\section*{The three-junction flux qubit: the loop energy counted twice}

The double well of a three-junction flux qubit is formed by the Josephson energies of the junctions and the magnetic energy of the loop. The first calculation below is wrong, because it counts the magnetic energy twice. Its currents violate charge conservation, and that violation leads to the faulty line and to the correct potential.

\subsection*{Circuit and conventions}

A superconducting loop of self-inductance $L$ is interrupted by three tunnel junctions without dissipation. Junctions 1 and 2 have critical current $I_c$ and capacitance $C$; junction 3 has $\alpha I_c$ and $\alpha C$, with $0<\alpha<1$. The gauge-invariant phase differences $\varphi_k$ and the loop current $I$ are counted in the same sense around the loop. Junction $k$ carries the supercurrent $I_{ck}\sin\varphi_k$ and has the voltage $(\Phi_0/2\pi)\dot\varphi_k$, where $\Phi_0=h/2e$. The kinetic inductance of the wire is set to zero, and the applied flux $\Phi_e$ is static. Flux is counted so that a positive $I$ opposes a positive $\Phi_e$. The total flux $\Phi$ and the phases then obey
\begin{equation}
\Phi=\Phi_e-LI,\qquad \varphi_1+\varphi_2+\varphi_3=\frac{2\pi\Phi}{\Phi_0},
\label{eq:flux}
\end{equation}
where the integer multiple of $2\pi$ allowed by fluxoid quantization has been absorbed in $\varphi_3$. We define
\begin{equation}
E_J=\frac{\Phi_0I_c}{2\pi},\qquad \beta=\frac{2\pi LI_c}{\Phi_0},\qquad f=\frac{\Phi_e}{\Phi_0},\qquad \chi=\varphi_1+\varphi_2+\varphi_3-2\pi f .
\end{equation}
It follows that $LI_c^2=\beta E_J$ and that the loop current is
\begin{equation}
I=\frac{\Phi_e-\Phi}{L}=-I_c\,\frac{\chi}{\beta}.
\label{eq:current}
\end{equation}
The Josephson energy is
\begin{equation}
U_J=-E_J\left(\cos\varphi_1+\cos\varphi_2+\alpha\cos\varphi_3\right).
\end{equation}
Throughout, stationary points are sought on the branch $\varphi_1=\varphi_2=\varphi$ with $|\varphi|<\pi/2$, and $f=1/2$ unless a bias is stated.

\subsection*{The wrong attempt}

The attempt lists three contributions to the potential: the Josephson energy, the energy $LI^2/2$ of the circulating current, and the cost $(\Phi-\Phi_e)^2/2L$ of pushing the flux away from its applied value. Adding them and using Eq.~\eqref{eq:current} gives
\begin{equation}
U_{\rm w}=U_J+\frac{LI^2}{2}+\frac{(\Phi-\Phi_e)^2}{2L}=U_J+E_J\frac{\chi^2}{\beta}\qquad\text{(wrong)}.
\label{eq:wrongU}
\end{equation}
Setting the derivatives with respect to the three phases to zero yields
\begin{equation}
\sin\varphi_1=\sin\varphi_2=\alpha\sin\varphi_3=-\frac{2\chi}{\beta}\qquad\text{(wrong)}.
\label{eq:wrongstat}
\end{equation}
Hence $\chi=-\tfrac12\beta\sin\varphi$ and $\varphi_3=\pi-2\varphi-\tfrac12\beta\sin\varphi$. The wells lie at $\pm\varphi_{\rm w}$, where
\begin{equation}
\sin\varphi_{\rm w}=\alpha\sin\left(2\varphi_{\rm w}+\tfrac12\beta\sin\varphi_{\rm w}\right)\qquad\text{(wrong)}.
\label{eq:wrongroot}
\end{equation}
This pair of solutions branches off from $\varphi=0$ when the two sides have equal slopes there, so the attempt predicts a double well for $\alpha>2/(4+\beta)$. The point $\varphi=0$ has $\chi=0$ and energy $(\alpha-2)E_J$. Subtracting the energy of a well from it gives the barrier, and Eq.~\eqref{eq:current} gives the persistent current:
\begin{equation}
\begin{aligned}
\frac{\Delta U_{\rm w}}{E_J}&=\alpha-2+2\cos\varphi_{\rm w}-\alpha\cos\left(2\varphi_{\rm w}+\tfrac12\beta\sin\varphi_{\rm w}\right)-\frac{\beta}{4}\sin^2\varphi_{\rm w},\\
I_{\rm w}&=\tfrac12 I_c\sin\varphi_{\rm w}\qquad\text{(both wrong)}.
\end{aligned}
\label{eq:wrongresult}
\end{equation}

\subsection*{The symptom}

In a stationary state the capacitors carry no current. The wire and the junctions are in series, so charge conservation requires the current in the wire to equal the supercurrent through each junction. Equations~\eqref{eq:current} and \eqref{eq:wrongstat} say instead that
\begin{equation}
I_c\sin\varphi_{\rm w}=2I_{\rm w}.
\label{eq:symptom}
\end{equation}
The junction carries twice the current that the wire delivers to it. Charge would accumulate on its electrodes, in contradiction with the assumption that the state is stationary.

The mismatch survives when the loop is made small. For $\alpha>1/2$ and $\beta\to0$, Eq.~\eqref{eq:wrongroot} gives $\cos\varphi_{\rm w}\to1/(2\alpha)$, so the junction current tends to a nonzero value and the wire current to half of it. The barrier does not reveal the fault in this limit: the term containing $\beta\sin^2\varphi_{\rm w}$ vanishes whatever its coefficient. The decisive check is to compute the current in two ways, from the flux and from the Josephson relation.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:wrongU}. By Eq.~\eqref{eq:flux}, the flux departs from its applied value by precisely the flux of the circulating current, so
\begin{equation}
\frac{(\Phi-\Phi_e)^2}{2L}=\frac{LI^2}{2}=E_J\frac{\chi^2}{2\beta}.
\label{eq:same}
\end{equation}
These are three expressions for one energy. If this energy is included with a weight $n>0$, stationarity gives $I_c\sin\varphi=nI$, and charge conservation selects $n=1$. The choice $n=2$ produces the potential of a loop with inductance $L/2$, while Eq.~\eqref{eq:current} still converts flux into current with $L$. This is the origin of the factor of two in Eq.~\eqref{eq:symptom}.

Ignoring the self-inductance is the related mistake of imposing $\Phi=\Phi_e$, that is $\chi=0$, which is the limit $\beta\to0$. Both mistakes make the loop too stiff against changes of flux: one replaces $\beta$ by $\beta/2$ in the potential, the other by zero.

\subsection*{The mended derivation}

\paragraph{The potential.}
We start from charge conservation. The loop current is the sum of the supercurrent and the displacement current in each junction:
\begin{equation}
C_k\frac{\Phi_0}{2\pi}\ddot\varphi_k+I_{ck}\sin\varphi_k=I=-I_c\frac{\chi}{\beta}.
\end{equation}
Multiplied by $\Phi_0/2\pi$, these are the Euler--Lagrange equations of $T-U$ with
\begin{equation}
T=\frac{C}{2}\left(\frac{\Phi_0}{2\pi}\right)^2\left(\dot\varphi_1^2+\dot\varphi_2^2+\alpha\dot\varphi_3^2\right),\qquad
U=U_J+E_J\frac{\chi^2}{2\beta}.
\label{eq:U}
\end{equation}
The magnetic energy appears once. The stationary points satisfy $\sin\varphi_1=\sin\varphi_2=\alpha\sin\varphi_3=-\chi/\beta=I/I_c$, so the wire and all three junctions carry the same current.

\paragraph{The double well.}
At $f=1/2$ we now have $\varphi_3=\pi-2\varphi-\beta\sin\varphi$, and the remaining condition is
\begin{equation}
g(\varphi)\equiv\alpha\sin(2\varphi+\beta\sin\varphi)-\sin\varphi=0 .
\label{eq:root}
\end{equation}
The Hessian of $U/E_J$ is the diagonal matrix with entries $\cos\varphi$, $\cos\varphi$, $\alpha\cos\varphi_3$, with $1/\beta$ added to all nine elements. Its upper $2\times2$ block is positive definite for $|\varphi|<\pi/2$, and its determinant is
\begin{equation}
D=\frac{\cos\varphi}{\beta}\left[\cos\varphi+\alpha(2+\beta\cos\varphi)\cos\varphi_3\right]=-\frac{\cos\varphi}{\beta}\,g'(\varphi).
\end{equation}
A zero of $g$ is therefore a minimum of $U$ if $g'<0$ and a saddle if $g'>0$. Since $g'(0)=\alpha(2+\beta)-1$, the currentless state $\varphi=0$ is a saddle for
\begin{equation}
\alpha>\alpha_c=\frac{1}{2+\beta}.
\end{equation}
In that case $g$ is positive at small positive $\varphi$, whereas $g(\pi/2)=-\alpha\sin\beta-1$ is negative. Let $\varphi^*$ be the first zero in between, taken to be simple, so that $g'(\varphi^*)<0$. Because $g$ is odd, there are two degenerate minima at $\pm\varphi^*$. They carry the currents $\pm I_p$ and lie below the saddle by $\Delta U$, where
\begin{equation}
\begin{aligned}
I_p&=I_c\sin\varphi^*,\\
\frac{\Delta U}{E_J}&=\alpha-2+2\cos\varphi^*-\alpha\cos(2\varphi^*+\beta\sin\varphi^*)-\frac{\beta}{2}\sin^2\varphi^* .
\end{aligned}
\label{eq:result}
\end{equation}
For $\beta\to0$ the threshold is $\alpha_c=1/2$, and Eq.~\eqref{eq:root} becomes $\sin\varphi\,(2\alpha\cos\varphi-1)=0$. The small-loop results are thus
\begin{equation}
\cos\varphi^*=\frac{1}{2\alpha},\qquad I_{p0}=I_c\sqrt{1-\frac{1}{4\alpha^2}},\qquad \Delta U_0=E_J\frac{(2\alpha-1)^2}{2\alpha}.
\label{eq:small}
\end{equation}

At a stationary point the derivative of the energy with respect to a parameter equals the partial derivative at fixed phases. Here $\partial U/\partial\beta=-E_J\chi^2/2\beta^2$, which is zero at the saddle and $-\tfrac12E_J\sin^2\varphi^*$ in the wells. Consequently
\begin{equation}
\frac{d\,\Delta U}{dL}=\frac{I_p^2}{2},\qquad \Delta U=\Delta U_0+\frac{LI_{p0}^2}{2}+O(\beta^2),
\label{eq:slope}
\end{equation}
where the expansion requires $\alpha>1/2$. Inductance lowers the wells and leaves the saddle in place, so it raises the barrier. To first order, the double counting retains half of this rise.

\paragraph{The bias.}
The same rule applied to the external flux gives $\partial U/\partial\Phi_e=(\Phi_e-\Phi)/L=I$. To first order in the departure from $\Phi_0/2$, the bottom of the well with current $+I_p$ lies above the other by
\begin{equation}
\varepsilon=2I_p\left(\Phi_e-\frac{\Phi_0}{2}\right).
\label{eq:eps}
\end{equation}

\paragraph{Tunnelling.}
At $f=1/2$ introduce coordinates $x$, $y$, $\chi$ by
\begin{equation}
\varphi_{1,2}=x+a\chi\pm y,\qquad \varphi_3=\pi-2x+(1-2a)\chi,\qquad a=\frac{\alpha}{1+2\alpha}.
\end{equation}
This value of $a$ removes the cross term from the kinetic energy:
\begin{equation}
T=\frac{C}{2}\left(\frac{\Phi_0}{2\pi}\right)^2\left[(2+4\alpha)\dot x^2+2\dot y^2+a\dot\chi^2\right].
\end{equation}
We adopt a one-dimensional model with three premises. The coordinates $y$ and $\chi$ sit at their potential minimum for each $x$, with their zero-point motion omitted. The Lagrangian is kept to first order in $\beta$. Tunnelling proceeds through the saddle at $x=0$, and paths to copies of the wells shifted by $2\pi$ are omitted.

Between the wells the minimum in $y$ is at $y=0$. The term of $U_J/E_J$ linear in $\chi$ is $\chi\,j(x)$, with $j(x)=a(2\sin x+\sin2x)$. Minimizing $\chi j+\chi^2/2\beta$ gives $\chi=-\beta j$, so the kinetic energy of $\chi$ is of order $\beta^2$ and drops out. What remains is a particle of mass $M$ in a potential $V$:
\begin{equation}
M=(2+4\alpha)\,C\left(\frac{\Phi_0}{2\pi}\right)^2,\qquad
V(x)=E_J\left[-2\cos x+\alpha\cos2x-\frac{\beta}{2}\,j(x)^2\right].
\label{eq:V}
\end{equation}
Let $\pm x_m$ be the minima of $V$, let $\omega=\sqrt{V''(x_m)/M}$, and let $\pm x_t$ be the inner turning points at the energy $E_0=V(x_m)+\hbar\omega/2$. For $E_0<V(0)$ and $e^{-\theta}\ll1$, the WKB formula for a symmetric double well gives the tunnel splitting
\begin{equation}
\Delta_t=\frac{\hbar\omega}{\pi}\,e^{-\theta},\qquad
\theta=\frac{1}{\hbar}\int_{-x_t}^{x_t}\sqrt{2M\,[V(x)-E_0]}\;dx .
\label{eq:wkb}
\end{equation}
For $|\varepsilon|,\Delta_t\ll\hbar\omega$ we keep one state in each well and take the bias from the well bottoms, Eq.~\eqref{eq:eps}. With $\sigma_z=+1$ for the current $+I_p$, the Hamiltonian and its level splitting are
\begin{equation}
H=\tfrac12\left(\varepsilon\sigma_z-\Delta_t\sigma_x\right),\qquad
\Delta E=\sqrt{\varepsilon^2+\Delta_t^2}.
\label{eq:split}
\end{equation}

\subsection*{The size of the error}

Consider a model of a Nb trilayer persistent-current qubit with $\alpha=0.63$ and the assumed parameters $I_c=1500$~nA, $C=40$~fF and $L=30$~pH. All the following numbers belong to this model. The parameters give $E_J/h=745$~GHz and $\beta=0.137$.

In the table, the correct currents and barrier come from Eqs.~\eqref{eq:root} and \eqref{eq:result}, and the last three rows from Eqs.~\eqref{eq:V} and \eqref{eq:wkb}. The column for double counting uses Eqs.~\eqref{eq:wrongroot} and \eqref{eq:wrongresult}, with $\beta/2$ in place of $\beta$ in $V$. The last column uses Eq.~\eqref{eq:small} and $\beta=0$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Correct & Counted twice & $L$ ignored\\
\hline
Threshold $\alpha_c$ & 0.468 & 0.483 & $1/2$\\
Well position (rad) & 0.674 & 0.666 & 0.654\\
Junction current (nA) & 936 & 927 & 913\\
Wire current (nA) & 936 & 463 & 913\\
Barrier$/h$ (GHz) & 59.4 & 49.6 & 40.0\\
$\omega/2\pi$ (GHz) & 27.5 & 26.0 & 24.4\\
Exponent $\theta$ & 7.69 & 6.49 & 5.26\\
$\Delta_t/h$ (MHz) & 4.0 & 13 & 40\\
\hline
\end{tabular}
\end{center}

The first-order potential $V$ has a barrier of $h\times59.7$~GHz at the correct $\beta$, which differs by 0.46\% from the value given by Eq.~\eqref{eq:result}. Diagonalizing the Hamiltonian of Eq.~\eqref{eq:V} in a basis of $2\pi$-periodic plane waves gives splittings of 3.8, 12 and 37~MHz for the three columns, and the WKB values agree with these to within a fifth.

The wells deepen markedly but hardly move as the inductance is taken into account, and double counting gives only about half of the deepening. The curves show the potential $V(x)$ of Eq.~\eqref{eq:V} for the three columns of the table, measured from their common saddle at $x=0$, with $\alpha=0.63$ and $f=1/2$. The minima lie 40.0~GHz below the saddle with $L$ ignored, 49.6~GHz below it with $\beta/2$ in place of $\beta$, and 59.7~GHz below it at the correct $\beta=0.137$.

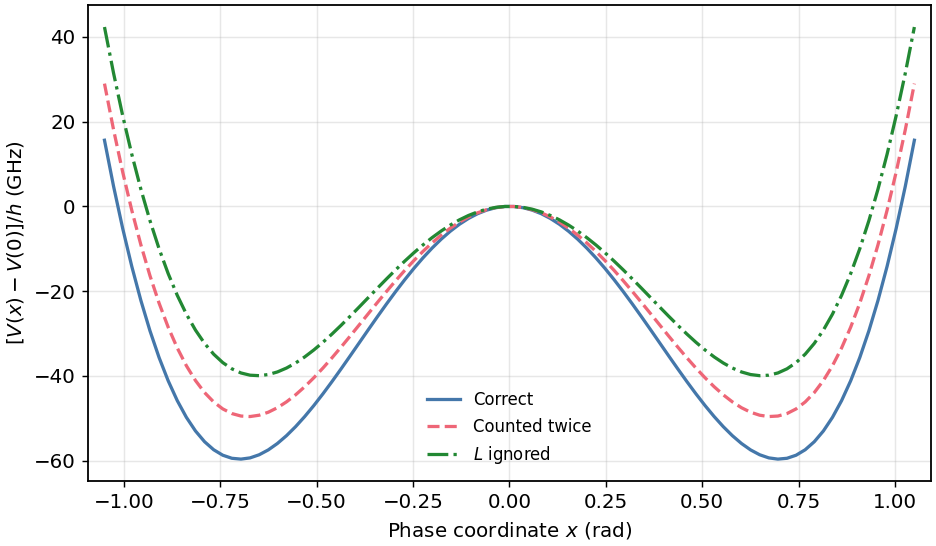

Double counting makes the wire current too small by 50.5\%, but the junction current by just 0.99\%. The barrier is too low by 17\%, the exponent $\theta$ is too small by 1.2, and the tunnel splitting is too large by a factor of 3.1. Since $U_{\rm w}$ is the potential of a loop with inductance $L/2$, its bias is Eq.~\eqref{eq:eps} with the junction current $I_c\sin\varphi_{\rm w}$ in place of $I_p$. By Eq.~\eqref{eq:split}, the level splitting therefore has the small relative error of the junction current for $|\varepsilon|\gg\Delta_t$, and the full error of $\Delta_t$ at $\Phi_e=\Phi_0/2$.

Ignoring the inductance shifts the barrier and the splitting further in the same directions: the barrier is too low by 33\% and $\Delta_t$ is too large by a factor of 10, although the current is too small by just 2.5\%. The sensitivity of the barrier follows from Eqs.~\eqref{eq:small} and \eqref{eq:slope}, which give its first-order relative rise as
\begin{equation}
\frac{LI_{p0}^2}{2\,\Delta U_0}=\beta\,\frac{2\alpha+1}{4\alpha(2\alpha-1)}.
\end{equation}
At $\alpha=0.63$ the coefficient of $\beta$ is 3.45, and it diverges as $\alpha$ approaches $1/2$. Dropping $L$ from the barrier thus requires $\beta\ll4\alpha(2\alpha-1)/(2\alpha+1)$, which equals 0.29 here. The magnetic energy must be small compared with the barrier $\Delta U_0$, which in this model is the fraction 0.0537 of $E_J$.